\section*{Comments on the composition-fluctuation width and the quadratic law}

\paragraph{The lines under comment.}
A solid solution is divided into regions of $n$ cells. The local Curie points of the regions are Gaussian about $T_m$, with standard deviation
\begin{equation}
\delta=\left|\frac{dT_c}{dx}\right|\sqrt{\frac{x(1-x)}{n}} ,
\label{width}
\end{equation}
and the relative permittivity $\varepsilon$ at temperature $T$ is proportional to the number of regions transforming at $T$. Near $T_m$ the permittivity obeys
\begin{equation}
\frac1\varepsilon-\frac1{\varepsilon_m}=\frac{(T-T_m)^2}{2\varepsilon_m\delta^2} .
\label{law}
\end{equation}
In the form $1/\varepsilon-1/\varepsilon_m=(T-T_m)^\gamma/C'$ this means $\gamma=2$ and $C'=2\varepsilon_m\delta^2$. Here $\varepsilon_m$ is the maximum of $\varepsilon$, reached at $T_m$.

\paragraph{On ``a solid solution''.}
The system is a model perovskite capacitor dielectric with one B site per cell. The formula PbMg$_{1/3}$Nb$_{2/3}$O$_3$ puts Mg on a fraction $x=1/3$ of the B sites, and the model adopts this fraction. It further assumes that each B site holds Mg with probability $x$ and Nb with probability $1-x$, independently of all other sites. The derivations keep $x$ general, with $0<x<1$.

\paragraph{On ``local Curie points''.}
Let $k$ be the number of Mg ions in a region, so that its composition is $k/n$. The local Curie point is taken as linear in composition,
\begin{equation}
T_c=T_m+s\left(\frac kn-x\right),\qquad s=\frac{dT_c}{dx}\neq0 .
\label{linear}
\end{equation}
Thus $T_m$ is the Curie point of a region with the mean composition. The slope $s$ and the product $x(1-x)$ must refer to the same variable, the site fraction of Mg. A composition scale $X=cx$ changes the slope to $s/c$, so inserting $dT_c/dX$ beside $x(1-x)$ would give a width wrong by the factor $1/|c|$.

\paragraph{On ``the number of regions transforming at $T$''.}
Since $k$ is an integer, the possible Curie points are spaced by $|s|/n$. The number transforming at $T$ therefore needs a window: it is the number of regions whose $T_c$ lies in an interval of fixed width $h$ centred on $T$. The premise is that $\varepsilon(T)$ equals this number times a factor independent of $T$. The two routes choose $h$ differently.

\subsection*{First route: adding variances, then a Fourier transform}

\paragraph{The width.}
Let $\sigma_i=1$ if site $i$ holds Mg and $\sigma_i=0$ otherwise. Then $\sigma_i^2=\sigma_i$, the mean is $x$, and the variance is $x-x^2=x(1-x)$. Variances of independent variables add, so $k=\sum_i\sigma_i$ has variance $nx(1-x)$ and $k/n$ has variance $x(1-x)/n$. Multiplication by $s^2$, as (\ref{linear}) requires, gives the square of (\ref{width}).

\paragraph{Why the distribution is Gaussian.}
A variance does not fix a shape. Define the scaled Curie point
\begin{equation}
z=\frac{T_c-T_m}{\delta}=\frac{s}{|s|}\sum_{i=1}^{n}\frac{\sigma_i-x}{\sqrt{nx(1-x)}} .
\end{equation}
Its characteristic function $\langle e^{iqz}\rangle$ is a product of $n$ equal factors, because the sites are independent. With $t=(s/|s|)\,q/\sqrt{nx(1-x)}$, one factor is
\begin{equation}
(1-x)e^{-ixt}+x\,e^{i(1-x)t}=1-\frac{x(1-x)t^2}{2}+O(t^3)=1-\frac{q^2}{2n}+O(n^{-3/2}) .
\label{factor}
\end{equation}
The term linear in $t$ cancels, since $-(1-x)x+x(1-x)=0$. The $n$th power of (\ref{factor}) tends to $e^{-q^2/2}$ as $n\to\infty$ at fixed $q$. The inverse transform of this limit is
\begin{equation}
g(z)=\frac1{2\pi}\int_{-\infty}^{\infty}e^{-q^2/2}e^{-iqz}\,dq=\frac{e^{-z^2/2}}{\sqrt{2\pi}} .
\label{gauss}
\end{equation}
By L\'evy's continuity theorem, the fraction of regions in any fixed interval of $z$ tends to the integral of $g$ over that interval.

\paragraph{From the distribution to the permittivity.}
Take $h=\eta\delta$, let $n\to\infty$ at fixed $\eta$, and then let $\eta\to0$. The fraction of regions in the window approaches $\eta\,g(z)$, where now $z=(T-T_m)/\delta$. In the ratio $\varepsilon/\varepsilon_m$ the factor $\eta$ and the response factor cancel:
\begin{equation}
\frac{\varepsilon_m}{\varepsilon}=\frac{g(0)}{g(z)}=\exp\left[\frac{(T-T_m)^2}{2\delta^2}\right] .
\label{expform}
\end{equation}
Expanding the exponential to first order in its argument and dividing by $\varepsilon_m$ gives (\ref{law}). The next term of the series is $(T-T_m)^4/(8\varepsilon_m\delta^4)$, so ``near $T_m$'' means $|T-T_m|\ll\delta$.

\subsection*{Second route: comparing neighbouring compositions}

\paragraph{The recursion.}
This route uses neither the addition of variances nor a Fourier transform. The probability that a region contains $k$ Mg ions is
\begin{equation}
P_k=\frac{n!}{k!\,(n-k)!}\,x^k(1-x)^{n-k} .
\end{equation}
Dividing $P_k$ by $P_{k-1}$ and clearing denominators gives
\begin{equation}
k(1-x)P_k=(n-k+1)\,x\,P_{k-1},\qquad 1\le k\le n .
\label{recursion}
\end{equation}

\paragraph{The width again.}
Sum (\ref{recursion}) over $k$ and rename $k-1$ as $k$ on the right. The terms missing at the ends of the sums vanish through the factors $k$ and $n-k$. Hence $(1-x)\langle k\rangle=x(n-\langle k\rangle)$, or $\langle k\rangle=nx$. Now multiply (\ref{recursion}) by $k$ before summing:
\begin{equation}
(1-x)\langle k^2\rangle=x\,\langle(n-k)(k+1)\rangle
=x\left(n\langle k\rangle+n-\langle k^2\rangle-\langle k\rangle\right) .
\end{equation}
The terms in $\langle k^2\rangle$ combine to give $\langle k^2\rangle=n^2x^2+nx(1-x)$. Subtracting $\langle k\rangle^2$ leaves the variance $nx(1-x)$, and (\ref{linear}) turns it into (\ref{width}).

\paragraph{The permittivity as a product.}
Let $k_0=nx$ be an integer and take $h=|s|/n$. A window centred on a possible Curie point then holds one composition class, and $\varepsilon$ at that temperature is proportional to $P_k$. For $k=k_0+j$ with $j>0$, repeated use of (\ref{recursion}) gives
\begin{equation}
\frac{\varepsilon_m}{\varepsilon}=\frac{P_{k_0}}{P_{k_0+j}}
=\prod_{r=1}^{j}\frac{1+\frac{r}{nx}}{1-\frac{r-1}{n(1-x)}} .
\label{product}
\end{equation}
Every factor exceeds 1, so $P_k$ falls as $k$ rises above $k_0$. Exchanging the two species shows the same below $k_0$. The maximum is therefore at $T_m$.

\paragraph{Summing the logarithms.}
To first order in $j/n$ each factor contributes $r/(nx)+(r-1)/[n(1-x)]$ to the logarithm. The sums of $r$ and $r-1$ from 1 to $j$ are $j(j+1)/2$ and $j(j-1)/2$, so
\begin{equation}
\ln\frac{\varepsilon_m}{\varepsilon}=\frac{j^2+(1-2x)\,j}{2nx(1-x)}+O\!\left(\frac{|j|^3}{n^2}\right) .
\label{logs}
\end{equation}
Exchanging the species replaces $x$ by $1-x$ and $j$ by $-j$, which leaves (\ref{logs}) unchanged. It therefore holds for both signs of $j$.

\paragraph{Back to temperature.}
Equation (\ref{linear}) gives $j=n(T-T_m)/s$, and with (\ref{width})
\begin{equation}
\frac{j^2}{2nx(1-x)}=\frac{n(T-T_m)^2}{2s^2x(1-x)}=\frac{(T-T_m)^2}{2\delta^2} .
\end{equation}
Let $n\to\infty$ at fixed $(T-T_m)/\delta$. Then $|j|$ grows as $\sqrt n$, and both the term linear in $j$ and the remainder in (\ref{logs}) vanish as $1/\sqrt n$. What is left is $\ln(\varepsilon_m/\varepsilon)=(T-T_m)^2/(2\delta^2)$, so the class populations are Gaussian in $T_c$. For $|T-T_m|\ll\delta$ the logarithm equals $\varepsilon_m/\varepsilon-1$ to leading order, and division by $\varepsilon_m$ gives (\ref{law}).

\subsection*{What each route assumes}

\paragraph{Both routes.}
Sites are filled independently with the same $x$, all regions have the same $n$, $T_c$ is linear in composition, and the response factor does not depend on $T$. The law follows for large $n$ and $|T-T_m|\ll\delta$.

\paragraph{The first route.}
It assumes a window that is narrow compared with $\delta$ and yet holds many possible Curie points. It does not need two species. Suppose $T_c=T_m+\frac1n\sum_i\tau_i$, where the $\tau_i$ are independent and identically distributed with mean zero and finite nonzero variance $v$. One factor of the characteristic function is again $1-q^2/(2n)$ to order $1/n$, and (\ref{law}) follows with $\delta^2=v/n$.

\paragraph{The second route.}
It assumes two species, an integer $nx$, and a window that holds one composition class.

\subsection*{Numbers for the model}

\paragraph{Solving for the region size.}
Equation (\ref{width}) inverts to
\begin{equation}
n=\frac{s^2x(1-x)}{\delta^2},\qquad L=a\,n^{1/3},
\label{size}
\end{equation}
where $L$ is the edge of a cubic region and $a$ that of a cubic cell. Assume $\delta=45$ K, $|s|=1000$ K per unit site fraction and $a=0.4$ nm. With $x=1/3$ the model gives $n\approx110$ and $L\approx1.92$ nm. The standard deviation of the composition is $\delta/|s|=0.0450$. Possible Curie points lie 9.11 K apart, so $\delta$ spans 4.94 spacings. Since $n\propto\delta^{-2}$, halving $\delta$ at fixed $s$ and $x$ means four times as many cells per region.

\paragraph{On reading $\delta$ from a curve.}
The width $\delta$ is a standard deviation. By (\ref{expform}), $\varepsilon$ falls to $\varepsilon_m/2$ at $|T-T_m|=\delta\sqrt{2\ln2}=53.0$ K. The quadratic law extended that far would put this point at $\sqrt2\,\delta=63.6$ K. Closer in, at $|T-T_m|=20$ K, (\ref{expform}) gives $\varepsilon_m/\varepsilon=1.104$ and (\ref{law}) gives 1.099.

The two curves of $\varepsilon/\varepsilon_m$ against $T-T_m$ merge around the maximum and separate on both sides, where the quadratic law (\ref{law}) lies above the Gaussian form (\ref{expform}). Both are plotted for $\delta=45$ K, and the Gaussian crosses the half-maximum line closer to $T_m$.

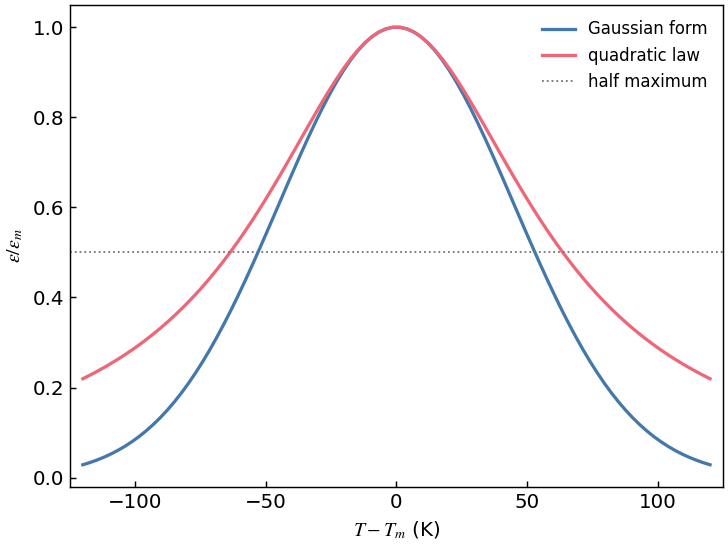

\paragraph{On a fitted exponent.}
The logarithmic slope of $1/\varepsilon-1/\varepsilon_m$ against $|T-T_m|$, taken from (\ref{expform}), is
\begin{equation}
\gamma_{\mathrm{loc}}=\frac{2u}{1-e^{-u}},\qquad u=\frac{(T-T_m)^2}{2\delta^2} .
\end{equation}
It tends to 2 as $u\to0$. Because $1-e^{-u}<u$ for $u>0$, it exceeds 2 at every other temperature, and at $|T-T_m|=\delta$ it equals 2.54. The exponent $\gamma=2$ is thus the limit at the maximum, and a power law fitted to (\ref{expform}) over a finite range of $|T-T_m|$ returns a larger value.